Sodium chloride contains some empty sites even when pure: a fraction $x_0$ of the cation sites and the same fraction of the anion sites. Add divalent cations on a fraction $c$ of the cation sites, and neutrality requires $x_c-x_a=c$ for the cation and anion vacancy fractions, while $x_cx_a=x_0^2$ still holds. The figure solves this pair of equations for $c=10^{-6}$, using rough material values and neglecting binding between defects. Each black point is a solution.

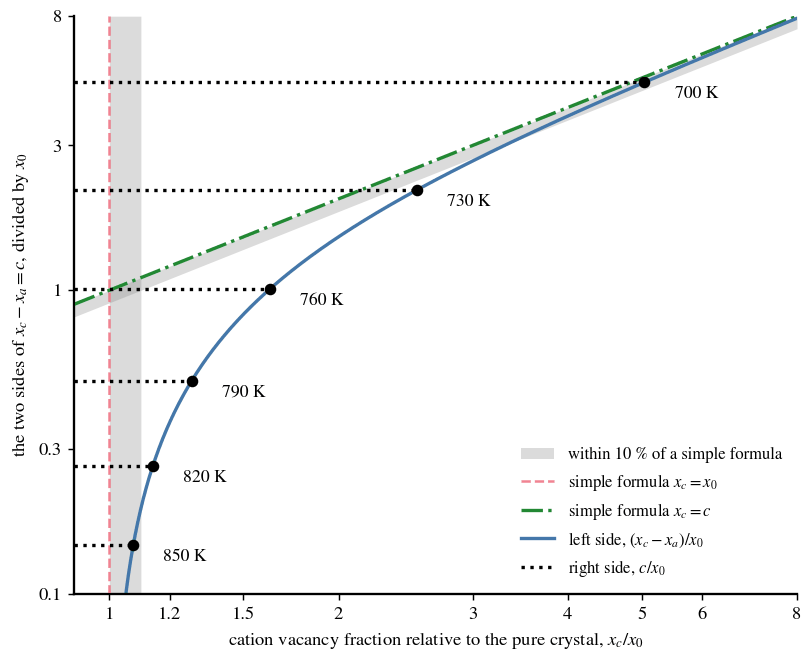

**1. At which marked temperatures does a simple formula suffice to 10%?**

Only the hottest and coldest points lie on grey. The hottest is in the vertical band, so $x_c=x_0$ serves there. The coldest is in the sloping band, where $x_c=c$ serves.

**2. At 760 K the two simple formulas agree. Can they be trusted?**

No. The dotted line there is at height 1, so $c\approx x_0$ and both formulas predict $x_c/x_0\approx1$. Read the point's true position on the horizontal axis: both predictions are almost 40% too low. Their agreement marks the changeover, where neither source of vacancies can be ignored.

**3. What range of $c/x_0$ needs the full solution?**

Follow the blue curve, $u-1/u$ with $u=x_c/x_0$, across the white gap. It leaves the vertical band at $u=1.1$, at height $1.1-1/1.1=0.19$. It enters the sloping band where $u-1/u=u/1.1$, so $u^2=11$ and the height is 3.0. Simple formulas therefore suffice for $c/x_0$ below 0.19 or above 3.0. Interpolating between the points puts these limits near 835 K and 720 K.

**4. With ten times more impurity, which formula works at 790 K?**

The blue curve and grey bands stay put, because they contain only ratios. The 790 K dotted line rises tenfold, from about 0.5 to 5. It now meets the blue curve close to the present 700 K point, inside the sloping band, so $x_c=c$ works. "Cold enough" depends on the impurity content.